# Appendix: Side fringing and the static pull-in of a strip over ground

## Statement and conventions

A thin gold switch strip of width $b$ and length $L$ lies parallel to a wide ground electrode. It is treated as a rigid equipotential sheet of zero thickness. A linear spring of stiffness $k$ holds it at the rest gap $g$, and a voltage $V$ pulls it down to the gap $s$, so that its travel is $x=g-s$. Here $V$ is the electrostatic potential difference between strip and ground, and the permittivity is $\varepsilon_0$ everywhere outside the conductors. The field is taken to be the same in every cross-section, so that $C'$, the capacitance per unit length, describes the strip.

If the field filled the gap uniformly and ended at the edges, the attraction would be $\varepsilon_0 bLV^2/(2s^2)$. Pull-in would then occur at $s=2g/3$ and at the voltage

$$V_0=\sqrt{\frac{8kg^3}{27\,\varepsilon_0 bL}} .$$

With the fringing field at the two long sides included, to first order in $g/b$,

$$\boxed{V_{PI}=V_0\left(1-\frac{2g}{3\pi b}\right),\qquad x_{PI}=\frac g3+\frac{4g^2}{27\pi b}}$$

Pull-in denotes the largest voltage at which the spring can balance the attraction. The derivations below obtain both the electrostatic force and the pull-in point in different ways. The first uses the stress on a symmetry plane and a perturbed maximum. The second uses a conformal map of the finite strip and a double root.

## Route 1: stress on the symmetry plane

### From vertical force to edge force

The quantity $C'/\varepsilon_0$ is dimensionless and depends on the two lengths $b$ and $s$, hence on their ratio. Scaling both lengths together leaves it unchanged:

$$s\,\frac{\partial C'}{\partial s}+b\,\frac{\partial C'}{\partial b}=0 .$$

At fixed voltage the force along a coordinate is $\tfrac12V^2$ times the derivative of the capacitance with respect to that coordinate. The attraction, counted positive towards the ground, is therefore

$$F=-\frac{LV^2}{2}\frac{\partial C'}{\partial s}
=\frac{LV^2}{2}\,\frac bs\,\frac{\partial C'}{\partial b}. \tag{1}$$

The vertical force thus follows from the change of capacitance on widening.

To find this change, replace the strip by two thin sheets that overlap at the centre and touch. Pulling them apart by a total distance $db$ widens the strip by $db$. Let $T$ be the outward force per unit length on each sheet. The work $T\,db$ equals $\tfrac12V^2\,dC'$, so

$$\frac{\partial C'}{\partial b}=\frac{2T}{V^2}. \tag{2}$$

The Maxwell stress gives $T$. Put the $y$ axis through the centre of the strip, with $y=0$ on the ground. Surround the right half of the cross-section by the line $x=0$, the ground and a distant arc. On the line $x=0$ the field is vertical by symmetry, and the stress there pulls the enclosed right edge outward with $\varepsilon_0E_y^2/2$ per unit area. On the ground the field is normal to the surface, so the horizontal traction is zero. Strip and image charge together have a far field that falls at least as $1/r^2$. The stress then falls at least as $1/r^4$, and its integral over the arc tends to zero. Hence

$$T=\frac{\varepsilon_0}{2}\int_0^\infty E_y^2(0,y)\,dy. \tag{3}$$

### The two parts of the integral

**Below the strip.** The potential in the gap is $Vy/s$ plus a function that vanishes on both conductors. That function is a sum of terms $\sin(n\pi y/s)\cosh(n\pi x/s)$. Its values at the ends $x=\pm b/2$ of the gap are bounded, because the full potential lies between 0 and $V$. Each amplitude at the centre is consequently smaller by the factor $1/\cosh(n\pi b/2s)$. The cross terms with the uniform field integrate to zero over the gap, and the squares are of relative order $e^{-\pi b/s}$. This part of the integral in (3) is thus $V^2/s$ up to exponentially small terms.

**Above the strip.** As $s/b\to0$, the region above the conductors becomes a half-plane. Its boundary has potential $V$ for $|x|<b/2$ and zero elsewhere. The potential at a point of the half-plane is $V/\pi$ times the angle that the strip subtends there. With $y'$ the height above the strip, on the centre line

$$\psi=\frac{2V}{\pi}\arctan\frac{b}{2y'},\qquad
E_y=-\frac{d\psi}{dy'}=\frac{4Vb}{\pi(4y'^2+b^2)} .$$

The centre line stays at a distance $b/2$ or more from the edges, where this limiting field is singular. The integral therefore has the finite limit

$$\int_0^\infty E_y^2\,dy'=\frac{16V^2b^2}{\pi^2}\int_0^\infty\frac{dy'}{(4y'^2+b^2)^2}
=\frac{2V^2}{\pi b}.$$

Adding both parts and using (2) and (3),

$$\frac{\partial C'}{\partial b}=\varepsilon_0\left(\frac1s+\frac{2}{\pi b}\right),$$

and (1) yields, to first order in $s/b$,

$$F=\frac{\varepsilon_0bLV^2}{2s^2}\left(1+\frac{2s}{\pi b}\right). \tag{4}$$

Each long side acts as if it added $s/\pi$ to the width. This added width shrinks with the gap, which matters for the travel.

### Pull-in as a perturbed maximum

Balance with the spring, $k(g-s)=F$, gives the voltage that holds the strip at gap $s$. To first order its logarithm is

$$\ln V^2=\text{const}+2\ln s+\ln(g-s)-\frac{2s}{\pi b}. \tag{5}$$

Without the last term the maximum lies where $2/s=1/(g-s)$, that is at $s=2g/3$. A small added term changes the height of a maximum, to first order, by its own value at the old maximum. The shift of the maximum enters at second order, because the slope is zero there. Hence

$$\delta\ln V^2=-\frac{2}{\pi b}\,\frac{2g}{3}=-\frac{4g}{3\pi b},
\qquad \frac{\delta V}{V_0}=-\frac{2g}{3\pi b}.$$

The position follows from the slope. The second derivative of the unperturbed part of (5) at $s=2g/3$ is

$$-\frac{2}{s^2}-\frac{1}{(g-s)^2}=-\frac{9}{2g^2}-\frac{9}{g^2}=-\frac{27}{2g^2}.$$

The total slope vanishes when

$$-\frac{27}{2g^2}\,\delta s-\frac{2}{\pi b}=0,\qquad \delta s=-\frac{4g^2}{27\pi b}.$$

The gap at pull-in is smaller by this amount and the travel is larger by it.

The signs can also be read from the local exponent $n=-d\ln F/d\ln s$ at fixed $V$. From (4), $n=2-2s/(\pi b)$ to first order. At pull-in the spring stiffness equals the electrostatic one, $k=nF/s$, and $F=kx$, so $x=s/n=g/(n+1)$. Fringing strengthens the force, which lowers the voltage. It also lowers $n$, which lengthens the travel. Inserting $n=2-4g/(3\pi b)$ gives $x=g/3+4g^2/(27\pi b)$ again.

## Route 2: conformal map of the finite strip

### The map

Let $w=u+iv$ with $0\le v\le\pi$, and let the potential be $Vv/\pi$. The ground is the line $v=0$ and the strip the line $v=\pi$. One circuit around the strip raises $u$ by a period $P$. The charge per length is $\varepsilon_0$ times the flux $VP/\pi$, so

$$C'=\frac{\varepsilon_0P}{\pi}. \tag{6}$$

The physical coordinate $Z=x+iy$, where $x$ now denotes the horizontal position, must have period $P$ in $u$ and a simple pole on $v=0$ that represents infinity. These conditions are met by

$$Z=\frac s\pi\left[w-\frac P2\sum_{n=-\infty}^{\infty}\coth\frac{w-nP}{2}\right], \tag{7}$$

summed symmetrically in $n$. When $w$ grows by $P$, the sum of hyperbolic cotangents grows by 2, and this cancels the growth of the first term. On $v=0$ the function is real, and

$$\frac{dx}{du}=\frac s\pi\left[1+\frac P4\sum_n\frac{1}{\sinh^2\frac{u-nP}{2}}\right]>0,$$

so one period covers the ground line once. On $v=\pi$ each $\coth$ becomes a $\tanh$ of a real argument. There $y=s$, and $x$ runs back and forth along a segment, which is the strip. The boundary is traversed once, so the map is one-to-one.

### Width and force

On the strip the terms $n$ and $-n$ combine through

$$\tanh\frac{u-nP}2+\tanh\frac{u+nP}2=\frac{2\sinh u}{\cosh u+\cosh nP}.$$

For $0\le u\le P/2$ these pairs together change $\pi x/s$ by at most $Pe^{-P/2}/(1-e^{-P})$ in magnitude. They are dropped, as are all terms exponentially small in $P$. What remains is

$$-\frac{\pi x}{s}=\frac P2\tanh\frac u2-u .$$

The edge is the point where this is largest. Its derivative vanishes at $\cosh^2(u/2)=P/4$, where $\tanh(u/2)=\sqrt{1-4/P}$. The largest value equals $\pi b/(2s)$, so with $\xi=b/s$

$$\xi=\frac2\pi\left[\frac P2\sqrt{1-\frac4P}-2\,\mathrm{arcosh}\frac{\sqrt P}{2}\right],
\qquad \frac{d\xi}{dP}=\frac1\pi\sqrt{1-\frac4P}. \tag{8}$$

In the derivative the terms that come from the motion of the edge point cancel, because the function is stationary there. By (6) and (8), $dC'/d\xi=\varepsilon_0\Phi$ with $\Phi=(1-4/P)^{-1/2}$. Since $\partial\xi/\partial s=-b/s^2$, the attraction is

$$F=-\frac{LV^2}{2}\frac{\partial C'}{\partial s}=\frac{\varepsilon_0bLV^2}{2s^2}\,\Phi . \tag{9}$$

The pressure on the ground gives the same force. There $E=(V/\pi)/(dx/du)$, and the force per length is $\tfrac12\varepsilon_0\int E^2dx$. Keeping the term $n=0$ of $dx/du$ over one period centred on the pole, this becomes

$$\frac{\varepsilon_0V^2}{2\pi s}\int_{-P/2}^{P/2}\frac{\sinh^2(u/2)}{\sinh^2(u/2)+P/4}\,du
=\frac{\varepsilon_0V^2}{2\pi s}\,\pi\xi\,\Phi ,$$

which is (9) per unit length, again up to exponentially small terms.

For a wide strip, (8) expands to $\pi\xi=P-2\ln P-2+O(1/P)$. Hence $P=\pi\xi+O(\ln\xi)$ and

$$\Phi=1+\frac2P+O(P^{-2})=1+\frac{2s}{\pi b}+O\!\left(\frac{s^2}{b^2}\ln\frac bs\right). \tag{10}$$

The slope obeys

$$s\frac{d\Phi}{ds}=\frac{2\pi\xi}{P^2(1-4/P)^2},$$

whose leading term is $2s/(\pi b)$. The remainder in (10) therefore changes neither the pull-in voltage nor the pull-in position at first order.

### Pull-in as a double root

Define

$$z=\frac sg,\qquad \eta=\frac{2g}{\pi b},\qquad \lambda=\frac{\varepsilon_0bLV^2}{2kg^3}.$$

With the first-order force, balance reads $z^2(1-z)=\lambda(1+\eta z)$, or

$$z^3-z^2+\lambda\eta z+\lambda=0 .$$

At small $\lambda>0$ there are two equilibria between $z=0$ and $z=1$. They merge at pull-in. Let the merged root be $r$ and the third root $t$. Comparing coefficients with $(z-r)^2(z-t)$ gives

$$2r+t=1,\qquad r^2+2rt=\lambda\eta,\qquad r^2t=-\lambda .$$

Elimination of $t$ leaves $\lambda=r^2(2r-1)$ and $2r-3r^2=\lambda\eta$. Dividing the second by $r$ and inserting the first,

$$2\eta r^2+(3-\eta)r-2=0,\qquad
r=\frac{4}{3-\eta+\sqrt{(3-\eta)^2+16\eta}} .$$

The product of the two roots of this quadratic is negative, so there is one positive pull-in gap. To first order in $\eta$,

$$r=\frac23-\frac{2\eta}{27},\qquad
\lambda=\frac4{27}\left(1-\frac{2\eta}{3}\right).$$

The second expression uses $d(2r^3-r^2)/dr=4/3$ at $r=2/3$. Since $V\propto\sqrt\lambda$, the voltage falls by the fraction $\eta/3=2g/(3\pi b)$. The travel $g(1-r)$ grows by $2\eta g/27=4g^2/(27\pi b)$. Both agree with Route 1.

## Values for a model switch

Take a strip with $b=$ 40 μm, $L=$ 400 μm and $g=$ 1 μm, on a spring of assumed stiffness $k=$ 20 N/m. The uniform-field formula gives $V_0=$ 6.468 V, and the first-order result gives $V_{PI}=$ 6.433 V. The travel rises from 333.3 nm by 1.18 nm. These are values of the model, since $k$ is assumed.

The force (9), with $\Phi$ taken from (8) instead of its expansion, can be balanced against the same spring and the voltage maximised numerically. The table compares this with the first-order result.

| $b/g$ | voltage drop, first order (%) | voltage drop, force (9) (%) | added travel$/g$, first order | added travel$/g$, force (9) |
|---|---|---|---|---|
| 40 | 0.531 | 0.501 | 0.00118 | 0.00107 |
| 1000 | 0.0212 | 0.0211 | 4.72 × 10⁻⁵ | 4.68 × 10⁻⁵ |

In the second row the two calculations agree within 2 percent of the correction, for the voltage and for the travel.

$b/g$ is varied in the plot, which shows the voltage drop and the added travel from force (9), each divided by its first-order value; these ratios depend on no other parameter. Both lie below one and approach it as the strip becomes wider, the travel more slowly than the voltage. At $b/g=$ 40 they are 0.94 for the voltage and 0.91 for the travel, so the first-order result slightly overstates both corrections.

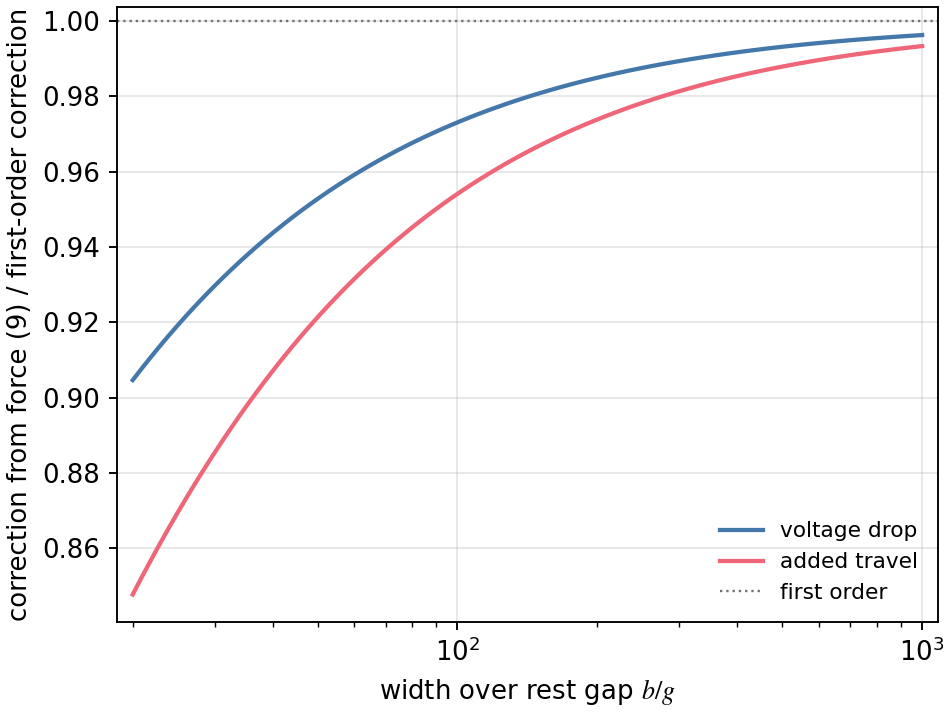

## What each route assumes

**Both routes** assume:

- a rigid strip that stays parallel to the ground and moves on a linear spring;
- zero strip thickness, and a ground electrode that extends to infinity on both sides;
- the same field in every cross-section, so that the two short ends add no force of their own;
- no other conductor, dielectric or charge near the strip;
- $g/b$ small, with the result kept to first order.

**Route 1** further assumes that the capacitance depends on $b$ and $s$ through their ratio, which holds because no third length enters the cross-section. It takes the field above the strip in the limit $s/b\to0$. The voltage shift then needs a remainder in the force factor that is small compared with $s/b$. The travel shift also needs $s$ times the derivative of that remainder to be small compared with $s/b$. Route 1 takes this second property as a premise.

**Route 2** assumes a two-dimensional harmonic potential, which permits the conformal map, and drops terms exponentially small in $P$. It needs no separate premise about the remainder, because (8) supplies both $\Phi$ and its slope. Its cubic equation uses the first two terms of (10), so the closed expression for $r$ carries information about the strip to first order in $\eta$.